Dear colleague,

The first calculation in this letter is **wrong**, and so is its answer that resist thickness noise produces no dose variance at an extremum of the swing curve. I set it out line by line, show you the symptom that refutes it, isolate the faulty line, and then derive the variance that belongs in your linewidth uniformity budget.

## Premises

Let $u$ be the dose coupled into the resist at one site of the wafer, divided by the average of that dose over a swing period. I take the swing curve to be

$$u = 1 + A\cos\phi, \qquad \phi = \frac{4\pi n d}{\lambda}. \tag{1}$$

Here $d$ is the local resist thickness, $n$ the real refractive index of the resist and $\lambda$ the vacuum wavelength, so that $\phi$ is the phase of one round trip through the film at normal incidence. The incident dose is the same at all sites, and neither $n$ nor the amplitude $A$, with $0<A<1$, depends on $d$.

The thickness is normally distributed over the sites, with mean $d_0$ and standard deviation $\sigma_d>0$. Then $\phi=\phi_0+\delta$, where $\phi_0=4\pi n d_0/\lambda$ and $\delta$ is normal with mean zero and standard deviation

$$q = \frac{4\pi n\sigma_d}{\lambda}. \tag{2}$$

A constant phase gained on reflection would add to $\phi_0$ and leave every formula written in terms of $\phi_0$ unchanged. An *extremum* is a mean thickness with $\sin\phi_0=0$. A *node* is one with $\cos\phi_0=0$, where the curve crosses its average. Angle brackets denote averages over sites, and $\sigma_u$ is the square root of $\operatorname{Var}u$.

For numbers I use a model of your i-line resist on bare silicon, with $\lambda$ = 365 nm and $\sigma_d$ = 5 nm. I assume $n$ = 1.7 and $A$ = 0.2. The strength of the substrate reflection enters through this assumed amplitude, so the numerical results belong to the model. The swing period is $\lambda/2n$ = 107 nm, a node lies 26.8 nm from each neighbouring extremum, and $q$ = 0.293 rad. Differences and deviations of $u$ quoted in percent refer to the period-averaged dose.

## The wrong attempt

**This section reaches a false result.** The slope of the swing curve at the mean thickness is

$$\left.\frac{du}{d\phi}\right|_{\phi_0} = -A\sin\phi_0. \tag{W1}$$

The attempt replaces the curve by its tangent and writes

$$u = 1 + A\cos\phi_0 - A\,\delta\sin\phi_0. \tag{W2}$$

With $\langle\delta\rangle=0$ and $\langle\delta^2\rangle=q^2$, it obtains

$$\langle u\rangle = 1+A\cos\phi_0, \qquad \operatorname{Var}u = A^2q^2\sin^2\phi_0. \tag{W3}$$

At an extremum the first derivative vanishes, and the attempt concludes

$$\operatorname{Var}u = 0 \qquad \text{(wrong)}. \tag{W4}$$

On this reasoning you could coat to a swing maximum, strike thickness noise from the budget, and accept any value of $\sigma_d$.

## The symptom

Zero variance means that almost every site receives the same dose, which by (W3) would be $1+A$ at a maximum. Equation (1) gives that dose where $\delta$ is a multiple of $2\pi$, and those values have probability zero. Every other site receives less, whether its film is too thick or too thin. A site one standard deviation off in thickness loses $A(1-\cos q)$ = 0.850 %, and a site two standard deviations off loses $A(1-\cos 2q)$ = 3.33 %. The attempt has assigned one dose to sites whose doses differ.

Two groups of sites turn this contradiction into a bound. Those with $|\delta|<q$ make up a fraction $p_1$ = 0.683 of the wafer, and those with $2q<|\delta|<\pi$ a fraction $p_2$ = 0.0455. Since the cosine falls steadily between $0$ and $\pi$, any member of the first group differs in dose from any member of the second by at least $g=A(\cos q-\cos 2q)$. For two independently drawn sites with doses $u$ and $u'$, the variance is $\tfrac12\langle(u-u')^2\rangle$. The pair has one member in each group with probability $2p_1p_2$, so

$$\operatorname{Var}u \ge p_1p_2\,g^2. \tag{3}$$

In our setting this gives $\sigma_u\ge$ 0.437 %, which refutes (W4).

A straight-line fit of dose against thickness would hide the symptom from you. At an extremum the covariance of $u$ and $\delta$ is $\pm A\langle\delta\cos\delta\rangle$, which vanishes because $\delta\cos\delta$ is odd. The expected slope of the fit is therefore zero, although thickness fully determines the dose. Plot the individual sites instead: at a maximum, (1) puts them on an arch, with the low doses at both ends of the thickness range.

## The faulty line

The derivative (W1) is correct, and (W3) and (W4) follow from (W2). The fault is **(W2)**, which treats a truncated series as an equality. The expansion of (1) continues as

$$u = 1 + A\cos\phi_0 - A\,\delta\sin\phi_0 - \tfrac12A\,\delta^2\cos\phi_0 + O(\delta^3). \tag{4}$$

The ratio of the quadratic term to the linear one is $\tfrac12\delta\cot\phi_0$. For any fixed nonzero $\delta$, it grows without bound as $\phi_0$ approaches an extremum. At the extremum itself, the terms that (W2) discards carry the whole fluctuation.

A normal variable has $\langle\delta^4\rangle=3q^4$, so $\operatorname{Var}(\delta^2)=3q^4-q^4=2q^4$. The quadratic term of (4) then gives, at an extremum and to leading order in $q$,

$$\operatorname{Var}u \simeq \frac{A^2}{4}\,2q^4 = \frac{A^2q^4}{2}. \tag{5}$$

The vanishing first derivative thus removes the term of order $q^2$ from the variance and leaves the term of order $q^4$ standing.

## The mended derivation

We can average the cosine without expanding it. Define

$$G(k)=\langle\cos k\delta\rangle=\frac{1}{\sqrt{2\pi}\,q}\int_{-\infty}^{\infty}\cos(k\delta)\,e^{-\delta^2/2q^2}\,d\delta .$$

Differentiation under the integral gives $G'(k)=-\langle\delta\sin k\delta\rangle$, and one integration by parts turns this into $G'(k)=-kq^2G(k)$. With $G(0)=1$, the solution is

$$G(k)=e^{-k^2q^2/2}. \tag{6}$$

Now split the dose into parts even and odd in $\delta$:

$$u = 1 + A\cos\phi_0\cos\delta - A\sin\phi_0\sin\delta .$$

The averages of $\sin\delta$ and of $\sin\delta\cos\delta$ vanish by symmetry, so the two fluctuating parts are uncorrelated and their variances add. Equation (6) with $k=1$ gives the mean,

$$\langle u\rangle = 1 + A\,e^{-q^2/2}\cos\phi_0. \tag{7}$$

The double-angle formulas and (6) with $k=2$ give the two variances,

$$\operatorname{Var}(\cos\delta)=\tfrac12\left(1+e^{-2q^2}\right)-e^{-q^2}=\tfrac12\left(1-e^{-q^2}\right)^2,$$

$$\operatorname{Var}(\sin\delta)=\tfrac12\left(1-e^{-2q^2}\right).$$

At any mean thickness, therefore,

$$\operatorname{Var}u = V_{\mathrm{ext}}\cos^2\phi_0+V_{\mathrm{node}}\sin^2\phi_0, \tag{8}$$

where the variances at an extremum and at a node are

$$\boxed{V_{\mathrm{ext}}=\frac{A^2}{2}\left(1-e^{-q^2}\right)^2,\qquad V_{\mathrm{node}}=\frac{A^2}{2}\left(1-e^{-2q^2}\right).} \tag{9}$$

These results hold for every $q$, given the sinusoidal curve (1) with constant $A$ and normal phase noise.

For small $q$, equation (8) expands to

$$\operatorname{Var}u = A^2q^2\sin^2\phi_0+A^2q^4\left(\tfrac12\cos^2\phi_0-\sin^2\phi_0\right)+O(q^6).$$

The first term is the variance in (W3), and the second reduces to (5) at an extremum. For large $q$, both expressions in (9) tend to $A^2/2$, the variance of $A\cos\phi$ for a uniformly distributed phase.

The difference $V_{\mathrm{node}}-V_{\mathrm{ext}}=A^2e^{-q^2}(1-e^{-q^2})$ is positive, so by (8) an extremum is still the place of least variance. The benefit of coating there is finite and independent of the swing amplitude:

$$\frac{V_{\mathrm{ext}}}{V_{\mathrm{node}}}=\frac{1-e^{-q^2}}{1+e^{-q^2}}=\tanh\frac{q^2}{2}. \tag{10}$$

## The size of the error

With $\sigma_d$ = 5 nm, the tangent formulas (W3) and the mended formulas (7) and (9) compare as follows.

| Mean thickness at | $\langle u\rangle$, tangent | $\langle u\rangle$, mended | $\sigma_u$, tangent (%) | $\sigma_u$, mended (%) | $\sigma_u/\langle u\rangle$, mended (%) |
|---|---|---|---|---|---|
| Maximum | 1.200 | 1.192 | 0 | 1.16 | 0.974 |
| Node | 1 | 1 | 5.85 | 5.61 | 5.61 |
| Minimum | 0.800 | 0.808 | 0 | 1.16 | 1.44 |

At a node the tangent overstates the standard deviation by 4.3 % of its true value. At an extremum it misses the entire deviation of 1.16 %, which by (10) is 0.207 times the deviation at a node. The leading-order repair (5) gives 1.21 % there.

The omission also matters on either side of the extremum. The first term of (8) exceeds the second wherever $\tan^2\phi_0<\tanh(q^2/2)$. This condition holds for mean thicknesses within

$$\frac{\lambda}{4\pi n}\arctan\sqrt{\tanh\frac{q^2}{2}}$$

of an extremum, a distance of 3.49 nm in our model.

You can see the two results part in the plot of $\sigma_u$ against mean thickness: toward the extremum, the tangent value falls to zero while the mended one levels off at 1.16 %. The axis runs from an extremum on the left to a node on the right, with $\sigma_d$ = 5 nm and $A$ = 0.2 held fixed. The vertical line marks the distance of 3.49 nm, and well beyond it the two curves run close together.

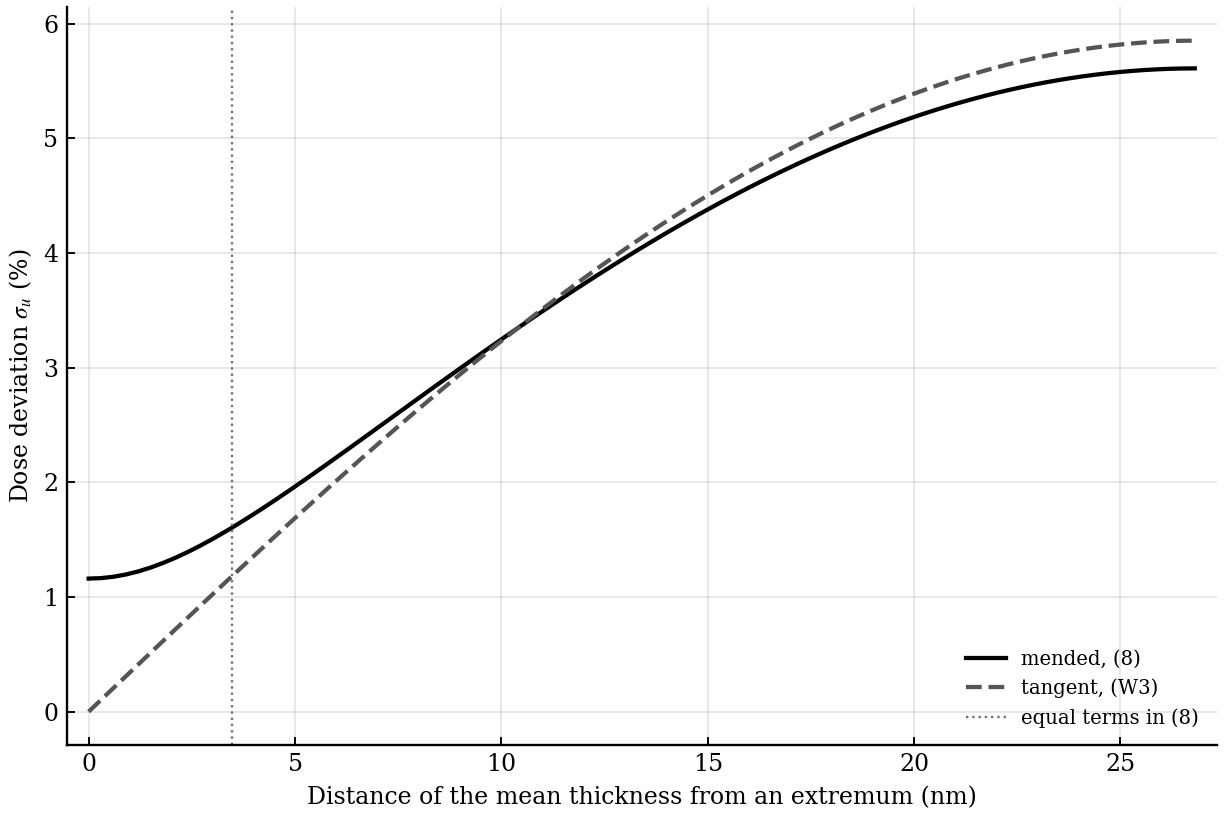

The mean is wrong as well. If you set the exposure at a maximum from the tangent value $1+A$, the mean coupled dose falls short of its target by 0.699 % of that target. A dose correction common to all sites removes this offset. It multiplies the mean and the standard deviation by the same factor, however, so it leaves the last column of the table unchanged.

To carry that column into the budget, let the exposure be corrected in this way, hold the focus fixed, and assume a linear response of the linewidth,

$$w=w_0-S\left(\frac{u}{\langle u\rangle}-1\right),\qquad \sigma_w=S\,\frac{\sigma_u}{\langle u\rangle}. \tag{11}$$

Here $w_0$ is the target width, and I assume a sensitivity $S$ = 150 nm. The thickness contribution $3\sigma_w$ is then 4.38 nm at a maximum, 6.46 nm at a minimum and 25.2 nm at a node. Assume also that all other sources add an independent linewidth error with a standard deviation of 2 nm. Adding variances at a maximum gives a total of 7.43 nm at three standard deviations, where the wrong attempt gives 6 nm. It understates the total by 19 %.

## What to expect in your measurements

At a maximum the dose distribution is lopsided. Its upper limit $1+A$ lies 0.722 standard deviations above the mean, so no site exceeds $\langle u\rangle+3\sigma_u$. A site falls below $\langle u\rangle-3\sigma_u$ when $\cos\delta<\cos\delta_c$, where

$$\cos\delta_c=e^{-q^2/2}-\frac{3}{\sqrt2}\left(1-e^{-q^2}\right),$$

which gives $\delta_c$ = 0.670 rad. The fraction of such sites lies between the probabilities of $\delta_c<|\delta|<\pi$ and of $|\delta|>\delta_c$. To the figures shown, both equal $\operatorname{erfc}\!\left(\delta_c/(\sqrt2\,q)\right)$ = 2.21 %. A normal distribution would put 0.135 % below the same limit. By (11), these underdosed sites form a tail of wide lines.

You can also test (9) by changing the thickness noise. For small $q$, the dose deviation is proportional to $\sigma_d^2$ at an extremum and to $\sigma_d$ at a node. Halving $\sigma_d$ from 5 nm divides $\sigma_u$ by 3.87 at an extremum and by 1.94 at a node, whatever the value of $A$.

Finally, (9) replaces the unlimited thickness tolerance of the wrong attempt with a finite one. To keep $\sigma_u$ at or below a limit $s<A/\sqrt2$ at an extremum, you need

$$\sigma_d\le\frac{\lambda}{4\pi n}\sqrt{-\ln\left(1-\frac{\sqrt2\,s}{A}\right)}. \tag{12}$$

For an allowance of $s$ = 0.5 %, the model requires $\sigma_d\le$ 3.24 nm, so a coating with a deviation of 5 nm fails that allowance even when its mean thickness sits on the extremum.